## Appendix. Response of the Casimir eigenvalues of Ti²⁺ $3d^2$

Take a pure configuration $l^n$ in $LS$ coupling. Let $U^{(k)}$ be the sum over electrons of unit tensors with $\langle l\|u^{(k)}\|l\rangle=1$ (Edmonds convention). The Casimir operator of SO($2l+1$) is

$$G=\frac{1}{2l-1}\sum_{k\ \mathrm{odd}}(2k+1)\,U^{(k)}\cdot U^{(k)}.$$

**Question.** Starting from the representations (11) and (20) of Ti²⁺ $3d^2$, how does the eigenvalue $g$ of $G$ respond to changing the spin, the orbital angular momentum, the shell or the electron number?

### Eigenvalues

The odd-rank matrices $\sqrt{2k+1}\,u^{(k)}_q$ are orthonormal under the trace and span the antisymmetric matrices in a basis of real orbitals. The Hermitian generators $J_{ab}$, rotating real orbitals $a$ and $b$ into each other, span the same space with squared norm 2. Hence

$$2(2l-1)G=\sum_{a<b}J_{ab}^2=\sum_{i=1}^{l}H_i^2+\sum_{\alpha>0}\left(E_\alpha E_{-\alpha}+E_{-\alpha}E_\alpha\right).$$

Here $H_i$ is the occupation of orbital $m=l+1-i$ minus that of $-m$, and the ladder operators obey $[E_\alpha,E_{-\alpha}]=\alpha\cdot H$. With orthonormal $e_i$, the positive roots $e_i$ and $e_i\pm e_j$ ($i<j$) have the half-sum $\rho_i=l+\tfrac12-i$. Raising operators annihilate the state of highest weight $w$, so

$$g=\frac{w\cdot w+2\rho\cdot w}{2(2l-1)}.\tag{1}$$

For SO(5) and SO(7) this gives

$$g_d=\frac{w_1(w_1+3)+w_2(w_2+1)}{6},\qquad g_f=\frac{w_1(w_1+5)+w_2(w_2+3)+w_3(w_3+1)}{10}.\tag{2}$$

In $d^2$, the antisymmetric orbital states (³P, ³F) form (11), whose highest state occupies $m=2,1$. The traceless symmetric states (¹D, ¹G) form (20), with $m=2$ doubly occupied in the highest state. The scalar ¹S is (00).

### Predictions

1. **Spin.** Passing from triplet (11) to singlet (20) moves one unit of weight to the component with larger $\rho_i$, so $g$ rises. Both numerator terms in (1) gain 2, giving $\Delta g=2/(2l-1)$.

2. **Orbital angular momentum.** $G$ is constant within a representation, so ³F → ³P and ¹G → ¹D leave $g$ unchanged. Every generator annihilates ¹S, so ¹G → ¹S lowers $g$ to zero.

3. **Shell.** Replacing $d$ by $f$ raises $\rho_1$ and $\rho_2$ by 1. For both (11) and (20), the numerator and denominator of (1) each gain 4, which draws their ratio toward 1. The triplet, already at $g=1$, stays there. The singlet, at $(2l+1)/(2l-1)$, falls.

4. **Electron number.** At maximum spin the highest state fills orbitals downward from $m=l$. A third $d$ electron enters $m=0$ and carries no weight, leaving $g$ unchanged. A fourth enters $m=-1$ and cancels $w_2$, lowering $g$. A third $f$ electron enters $m=1$ and supplies $w_3=1$, raising $g$. For $n\le 2l+1$ the weight has $\min(n,2l+1-n)$ unit entries, so

$$g=\frac{n(2l+1-n)}{2(2l-1)}.$$

### Calculation

Equation (2) gives the sizes.

| Change | Weights | $g$ before | $g$ after | $\Delta g$ |
|---|---|---|---|---|
| $d^2$: ³F → ¹G | (11) → (20) | 1.000 | 1.667 | 0.667 |
| $d^2$: ³F → ³P | (11) → (11) | 1.000 | 1.000 | 0 |
| $d^2$: ¹G → ¹S | (20) → (00) | 1.667 | 0 | -1.667 |
| $d^2$ ³F → $f^2$ ³H | (11) → (110) | 1.000 | 1.000 | 0 |
| $d^2$ ¹G → $f^2$ ¹I | (20) → (200) | 1.667 | 1.400 | -0.267 |
| $d^2$ ³F → $d^3$ ⁴F | (11) → (11) | 1.000 | 1.000 | 0 |
| $d^2$ ³F → $d^4$ ⁵D | (11) → (10) | 1.000 | 0.667 | -0.333 |
| $f^2$ ³H → $f^3$ ⁴I | (110) → (111) | 1.000 | 1.200 | 0.200 |

Recoupling two electrons to total orbital angular momentum $L$ gives, without using weights,

$$g(l^2,L)=\frac{2}{2l-1}\sum_{k\ \mathrm{odd}}(2k+1)\left[\frac{1}{2l+1}+(-1)^L\begin{Bmatrix}l&l&L\\ l&l&k\end{Bmatrix}\right],$$

which reproduces every two-electron entry. The change from $d$ to $f$ thus narrows the singlet–triplet difference in $g$ from 0.667 to 0.400, entirely through the fall of the singlet value.

The maximum-spin parabolas of $g$ against electron number, drawn through the integer $n$ for $l=2$ and $l=3$, cross at $n=2$, where the point for $d^2$ ³F at $g=1$ also stands for $f^2$ ³H. Beyond the crossing the $d$ shell returns to the same value at $n=3$ and falls to 0.667 at $n=4$, while the $f$ shell rises to 1.200 at $n=3$. The two-electron singlets lie above the crossing, (20) at 1.667 and (200) at 1.400.

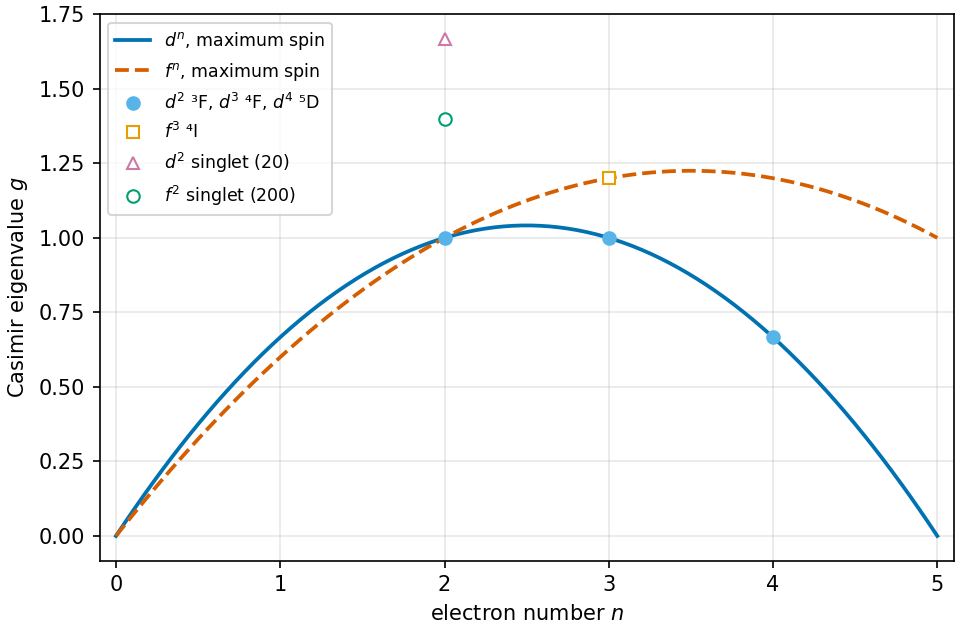

